Matsubara modes of an LC resonator: limits and scaling

Premises

Model a superconducting resonator as one lossless, linear mode with inductance L and capacitance C, in equilibrium at temperature T, with β = 1/(k_B T). With flux Φ and conjugate charge Q, the Hamiltonian is H = Q²/(2C) + Φ²/(2L). Thus Φ acts as position and C as mass. The angular frequency is ω = 1/√(LC) and the impedance is R₀ = √(L/C) = 1/(Cω).

The partition function Z = Tr exp(−βH) is the integral of exp(−S/ħ) over paths of period βħ in imaginary time τ, where

S = (C/2) ∫ [(dΦ/dτ)² + ω²Φ²] dτ, from 0 to βħ.

This weight defines the correlator G(τ) = ⟨Φ(τ)Φ(0)⟩, and G(0) is the flux variance.

1. Dimensional analysis

Predict: how many dimensionless combinations can C, ω, ħ and β form?

Four quantities built from three dimensions (flux, time, energy) leave one:

u = βħω.

Substituting τ = βħs and Φ = √(ħR₀) φ gives

S/ħ = ½ ∫ [(dφ/ds)²/u + uφ²] ds, from 0 to 1.

Hence Z depends on u alone, and G is ħR₀ times a function of u and s.

2. The mode expansion

Write Φ(τ) = Σ cₙ exp(iνₙτ), summed over all integers n, with Matsubara frequencies νₙ = 2πn/(βħ). Real paths have c₋ₙ = cₙ*. Orthogonality gives

S/ħ = (βC/2) Σ (νₙ² + ω²)|cₙ|².

Predict: what does each Gaussian mode contribute to Z?

Normalize to the free particle, whose diagonal density matrix is √(C/(2πβħ²)). The static mode c₀ multiplies this by √(2π/(βCω²)), giving 1/u. Each n ≥ 1 has two real components, which together contribute νₙ²/(νₙ² + ω²) relative to the free case. Euler's product sinh y = y ∏ [1 + y²/(π²n²)], with y = u/2, then yields

Z = (1/u) ∏ νₙ²/(νₙ² + ω²) = 1/[2 sinh(u/2)],

with both products over n ≥ 1.

The same Gaussians give ⟨|cₙ|²⟩ = 1/[βC(νₙ² + ω²)], so

G(τ) = (1/(βC)) Σ exp(iνₙτ)/(νₙ² + ω²).

This is the periodic solution of C(−G″ + ω²G) = ħδ(τ), so its slope jumps by −ħ/C at τ = 0. Matching that jump gives, for 0 ≤ τ ≤ βħ,

G(τ) = (ħR₀/2) cosh[ω(βħ/2 − τ)]/sinh(u/2).

In particular, G(0) = (ħR₀/2) coth(u/2).

3. Small u: high T, large L or large C

Predict: which mode dominates, and what is the first correction?

The static mode supplies the equipartition variance Lk_B T. For u < 2π, all other terms can be expanded in ω²/νₙ² = [u/(2πn)]². Since the sum of 1/n² over n ≥ 1 is π²/6,

ln Z = −ln u − u²/24 + O(u⁴),

G(0) = Lk_B T [1 + u²/12 + O(u⁴)].

The leading variance is independent of C. Its correction, βħ²/(12C), is independent of L, because it comes from the capacitive term of the action.

4. Large u: low T, small L or small C

Predict: are the corrections powers of 1/u?

The mode spacing relative to ω is 2π/u, so the sum for G(0) tends to an integral:

G(0) → (ħ/(2πC)) ∫ dν/(ν² + ω²) = ħR₀/2,

taken over the real line. Expanding the closed forms shows that the corrections are exponential:

Z = exp(−u/2) [1 + exp(−u) + …],

G(0) = (ħR₀/2) [1 + 2 exp(−u) + …].

The leading variance now scales as √(L/C) and is independent of T.

5. Short times and high modes

Predict: does the inductance control the motion over a short interval?

Expanding G at small positive τ gives

⟨[Φ(τ) − Φ(0)]²⟩ = 2[G(0) − G(τ)] = (ħτ/C) [1 − τ/τ* + O(τ²)],

with τ* = (2/ω) tanh(u/2). The leading term is free diffusion and contains no L. The scale τ* tends to βħ at small u and to 2/ω at large u.

Now keep the modes with |n| ≤ N. Dropping ω² from the omitted denominators and bounding their sum by an integral shows that the missing fraction of G(0) is less than

u tanh(u/2)/(π²N).

This is also its leading form as N → ∞. At large u, a fixed accuracy therefore needs N proportional to u.

6. Crossovers and numbers

The two leading variances cross at u = 2, where the full variance is coth 1 = 1.31 times either. The first Matsubara frequency equals ω at u = 2π. This is the convergence radius of the small-u series, set by the poles of coth(u/2) at u = ±2πi.

Take ω/(2π) = 6 GHz and T = 50 mK. Then u = 5.76, and the two crossovers lie at 144 mK and 45.8 mK respectively.

Predict: since ν₁/ω = 1.09 exceeds 1, the small-u series converges. Is it the better short approximation?

The ratios of approximate to full variance are:

Small u, leading term: 0.345
Small u, first correction included: 1.30
Large u, leading term: 0.99371
Large u, first correction included: 0.99998

The large-u form is closer at both orders, because its expansion parameter exp(−u) is already 0.00315.

The flux variance in units of ħR₀/2 depends on u alone and is plotted together with the four approximations. The two leading terms cross at u = 2, where both fall short of the full curve. At the example's u = 5.76, the full variance has almost reached its zero-point value, while the small-u form lies far below it at leading order and overshoots once the first correction is included.

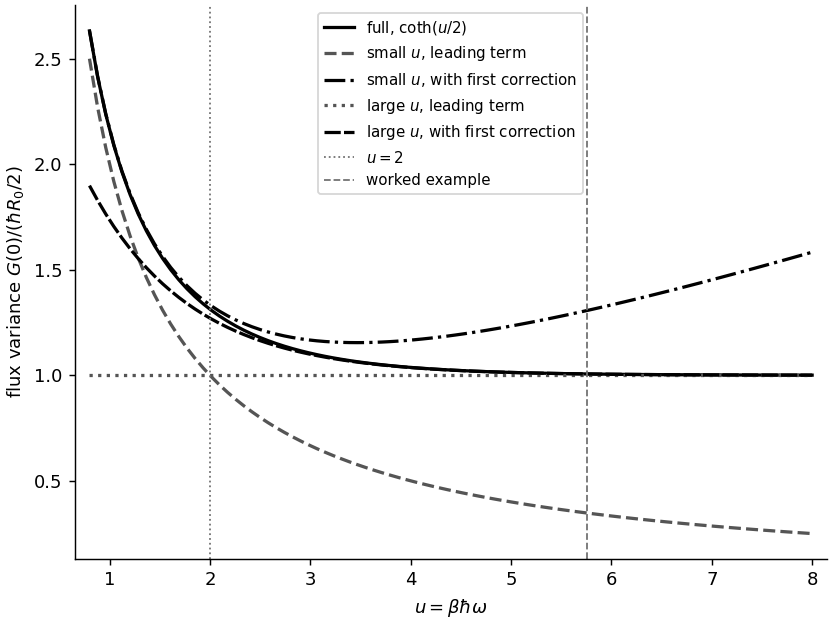

Further results are Z = 0.0563, βħ = 153 ps and τ* = 52.7 ps. Keeping N = 58 ensures that the missing fraction of the variance is below 0.01.

For an assumed impedance of 50 Ω, the model has L = 1.33 nH, C = 0.531 pF and a root-mean-square flux of 5.15 × 10⁻¹⁷ V·s. Quadrupling R₀ at fixed ω and T doubles this flux and leaves Z and both crossover temperatures unchanged.